Layer-by-layer dispersion attraction of a precursor to a van der Waals crystal

A molecule above a layered crystal is attracted by every atomic plane below it. The pair attraction is summed over one plane, then over N planes, and the two limiting power laws follow. The last part applies the sum to trimethylgallium above 2H-MoS₂, with the Mo and S planes summed separately.

1. Premises and conventions

P1. The molecule is a point. Each crystal atom at distance r contributes the energy −C₆/r⁶, with a constant C₆ > 0. Retardation, short-range damping and repulsion are left out. The energy is zero at infinite separation.

P2. Pair energies add.

P3. The atoms of a plane are spread evenly over an infinite flat sheet. The areal density n is the number of atoms per unit area.

P4. There are N equal parallel sheets with spacing d. The molecule is at height z > 0 above the first sheet, hence at height z + jd above sheet j, with j = 0, 1, …, N−1.

U is the interaction energy, so a negative U means attraction. The reduced height is x = z/d.

2. One sheet

Take the foot of the perpendicular from the molecule as the origin in the sheet. A ring of radius ρ and width dρ holds 2πnρ dρ atoms, all at the distance r = √(ρ² + z²). A disc of radius R therefore gives

u_R(z) = −2πnC₆ ∫₀^R ρ dρ/(ρ² + z²)³.

Substitute q = ρ² + z², so that dq = 2ρ dρ:

u_R(z) = −πnC₆ ∫ q⁻³ dq, from q = z² to q = z² + R²
       = −(πnC₆/2) [z⁻⁴ − (z² + R²)⁻²].   (1)

For R → ∞ the second term vanishes:

u(z) = −πnC₆/(2z⁴).   (2)

The power has dropped from 6 to 4 because the integration runs over two dimensions.

Equation (1) also shows which part of the sheet acts. The fraction of u(z) that comes from outside the radius R is

(z² + R²)⁻² / z⁻⁴ = (1 + R²/z²)⁻².

At R = 3z this is 1/100.

3. What the even sheet means for a real lattice

Let a plane be a two-dimensional lattice with one atom per cell of area A. With the molecule at lateral position s, the lattice sum is

u_latt(s, z) = −C₆ Σ_L (|s − L|² + z²)⁻³,

where L runs over the lattice points. Average this over s within one cell. All terms have the same sign, so sum and integral may be interchanged. The cells shifted by all L tile the plane, so the sum of cell integrals becomes one integral over the whole plane:

⟨u_latt⟩ = −(C₆/A) ∫ d²s (s² + z²)⁻³ = −πC₆/(2Az⁴).

This is (2) with n = 1/A. Premise P3 thus yields the lateral average of the lattice sum. A sideways shift of a plane leaves this average unchanged.

4. N sheets

By P2 and P4, add (2) over the sheets:

U_N(z) = −(πnC₆/2) Σ_{j=0}^{N−1} (z + jd)⁻⁴.   (3)

Take d⁻⁴ out of each term:

U_N(z) = −[πnC₆/(2d⁴)] Q_N(x),   Q_N(x) = Σ_{j=0}^{N−1} (x + j)⁻⁴.   (4)

A closed form follows from the series of the third derivative of the digamma function ψ, valid for x > 0:

ψ‴(x) = 6 Σ_{j=0}^{∞} (x + j)⁻⁴.

Hence Q_∞(x) = ψ‴(x)/6. The terms of Q_∞(x) from j = N onward form the same series started at x + N. Subtracting them gives

Q_N(x) = [ψ‴(x) − ψ‴(x + N)]/6.   (5)

5. Bounds on the sum

Let f(y) = y⁻⁴. For y > 0, f″(y) = 20y⁻⁶ > 0, so f is strictly convex. Two inequalities follow.

Tangent. The tangent at y = m lies below f elsewhere, and its integral from m − 1/2 to m + 1/2 is f(m). So for m > 1/2

f(m) < ∫ f dy, from m − 1/2 to m + 1/2.

Chord. The chord from m to m + 1 lies above f between its ends. So for m > 0

∫ f dy, from m to m + 1, < [f(m) + f(m + 1)]/2.

Set m = x + j and add over j = 0, …, N−1. The intervals join without gaps. The tangent inequality gives, for x > 1/2,

Q_N(x) < (1/3) [(x − 1/2)⁻³ − (x + N − 1/2)⁻³].   (6)

In the chord inequality each inner point occurs twice with weight 1/2, while x and x + N occur once. The right side is therefore Q_N(x) − f(x)/2 + f(x + N)/2, and

Q_N(x) > (1/3) [x⁻³ − (x + N)⁻³] + (1/2) [x⁻⁴ − (x + N)⁻⁴].   (7)

6. The two power laws

(a) Fixed N, x → ∞. Each of the N terms obeys x⁴/(x + j)⁴ → 1, so x⁴Q_N → N and

U_N → −πnNC₆/(2z⁴),   for z ≫ Nd.   (8)

Seen from far away, a finite stack acts as one sheet of density Nn.

(b) x → ∞ with the ratio ν = N/x held fixed. Multiply (6) and (7) by x³. The second bracket of (7) contributes less than 1/(2x), which vanishes, and the shifts by 1/2 in (6) vanish relative to x. Both bounds reach the same value:

x³Q_N → (1/3) [1 − (1 + ν)⁻³].

In terms of z,

U_N ≈ −[πnC₆/(6d)] [z⁻³ − (z + Nd)⁻³],   for z ≫ d.   (9)

(c) Thick crystal. If also Nd ≫ z, the second term of (9) drops out:

U_∞ ≈ −πnC₆/(6dz³),   for d ≪ z ≪ Nd.   (10)

The z⁻³ law thus needs two conditions. The height must be large against the spacing, and the crystal must be thick against the height. With z ≫ d alone, a finite stack passes from (10) to (8) as z grows through Nd.

Equation (10) agrees with a continuous half-space. Its volume density is n/d, and integration of (2) over depth gives

−[πnC₆/(2d)] ∫_z^∞ y⁻⁴ dy = −πnC₆/(6dz³).

7. The next order: a shifted surface

Let N → ∞ in (6) and (7):

1/(3x³) + 1/(2x⁴) < Q_∞(x) < 1/[3(x − 1/2)³],   x > 1/2.   (11)

For large x the right side expands as 1/(3x³) + 1/(2x⁴) + 1/(2x⁵) + …. Both sides agree through x⁻⁴, so

Q_∞(x) = 1/(3x³) + 1/(2x⁴) + O(x⁻⁵).   (12)

To this order the crystal acts as a continuous half-space whose surface lies d/2 above the first sheet:

U_∞ = −πnC₆/[6d(z − d/2)³] × [1 + O(d²/z²)].   (13)

The upper bound in (11) also limits what is lost by stopping after N ≥ 1 sheets. The missing part is Q_∞(x + N), so

|U_∞ − U_N| < πnC₆/{6d[z + (N − 1/2)d]³}.   (14)

At fixed z this bound falls as N⁻³.

8. Local exponent

Define p = −d ln|U|/d ln z. A pure power law z⁻ᵖ has this constant p. From (4),

p_N(x) = 4x Σ(x + j)⁻⁵ / Σ(x + j)⁻⁴,   j = 0, …, N−1.   (15)

For N = 1, p = 4. For N > 1 each term of the upper sum, multiplied by x, is the matching lower term times x/(x + j). This factor is less than 1 for j ≥ 1, so p < 4.

For x → 0 the term j = 0 dominates both sums, and p → 4. The molecule then responds to the first sheet.

For N = ∞ and x → ∞, the convexity argument of section 5 applies to y⁻⁵ as well and gives x⁴Σ(x + j)⁻⁵ → 1/4. With x³Q_∞ → 1/3,

p → 4 × (1/4)/(1/3) = 3.

The passage of a finite stack from (10) to (8) appears in the local exponent (15), plotted against the reduced height x for N = 10, N = 100 and N = ∞. Both finite stacks start near p = 4, dip towards 3 and return to 4; the thicker stack dips lower and returns at a greater height. Only the infinite crystal stays on the way to p = 3.

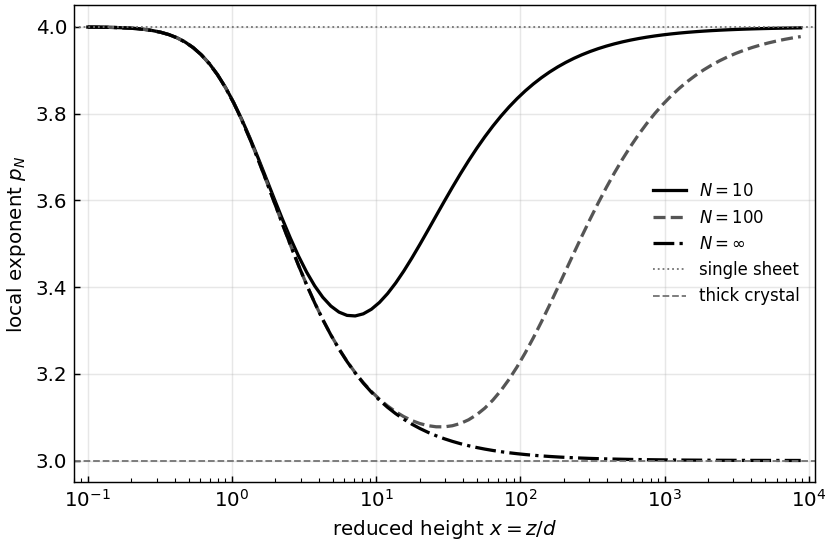

9. Separate planes in 2H-MoS₂

Each layer consists of three planes: S, Mo, S. Let t be the distance from the Mo plane to either S plane, and let z be the height of the molecule above the outermost S plane. The planes of the first layer then lie at depths 0, t and 2t.

The hexagonal in-plane cell has the area (√3/2)a². It holds one atom of each plane, so all three planes have

n = 2/(√3a²).   (16)

The 2H cell contains two layers along its axis c. The repeat distance of the sum is therefore d = c/2. By section 3, the different lateral positions and orientations of the two layers do not affect the averaged energy.

Let C_S and C_Mo be the coefficients for the molecule with one S atom and one Mo atom. Apply (4) to each family of planes:

U_N = −[πn/(2d⁴)] { C_S Q_N(z/d) + C_Mo Q_N((z + t)/d) + C_S Q_N((z + 2t)/d) }.   (17)

Here N counts S–Mo–S layers.

Far from a thick crystal, use (12) for a family at depth δ with coefficient C. Since (z + δ)⁻³ = z⁻³ − 3δz⁻⁴ + O(z⁻⁵), its energy is

−[πnC/(6d)] [z⁻³ + 3(d/2 − δ)z⁻⁴ + O(z⁻⁵)].

Add the three families. The coefficients sum to C_tot = 2C_S + C_Mo. The depths enter through

C_S·0 + C_Mo·t + C_S·2t = t·C_tot.

The common factor C_tot comes out, and

U_∞ = −πnC_tot/[6d(z − z₀)³] × [1 + O(d²/z²)],   z₀ = d/2 − t.   (18)

The effective surface lies d/2 above the outermost Mo plane. Its position does not depend on the ratio C_Mo/C_S, because the layer is symmetric about its Mo plane.

10. Numerical illustration: trimethylgallium above MoS₂

Data. The lattice constants are a = 3.16 Å and c = 12.294 Å (300 K, compiled values, arXiv:1605.07067). They give n = 11.6 nm⁻² per plane and d = 6.15 Å.

Model. The molecule is a point at its Ga atom, held at z = 4.0 Å above the outermost S plane. The assumed plane distance is t = 1.6 Å. The assumed coefficients for the whole molecule with one crystal atom are C_S = 300 eV Å⁶ and C_Mo = 500 eV Å⁶. The energies below are results of this model.

Reduced heights. The three families start at z/d = 0.651, (z + t)/d = 0.911 and (z + 2t)/d = 1.17.

Energies from (17) and (5), in meV:

Layers N | upper S planes | Mo planes | lower S planes | total
1 | -212.9 | -92.3 | -20.3 | -325.5
2 | -218.0 | -97.1 | -22.0 | -337.1
∞ | -219.2 | -98.5 | -22.6 | -340.3

The first layer supplies 95.6 percent of the attraction of the thick crystal. Although C_Mo exceeds C_S, the Mo planes contribute less than the upper S planes, because they lie deeper by t.

Layers beyond the second add 3.19 meV to the depth of the attraction. Bound (14), applied to each family with N = 2 and summed, allows at most 3.46 meV.

Local exponent. Differentiating (17) for N = ∞ gives

p = 4z Σ C h⁻⁵ / Σ C h⁻⁴,

where h is the height of the molecule above a plane, C is the coefficient of that plane, and the sums run over all planes. The result is p = 3.47, between the thick-crystal value 3 and the single-sheet value 4.

Far-field forms. At this height z < d, so the condition z ≫ d of (10) and (18) is not met. The leading term −πnC_tot/(6dz³) gives −169 meV, which is too weak. The shifted form (18) without its correction factor gives −672 meV, which is too strong. The layer sum (17) gives U_∞ = −340 meV for the model.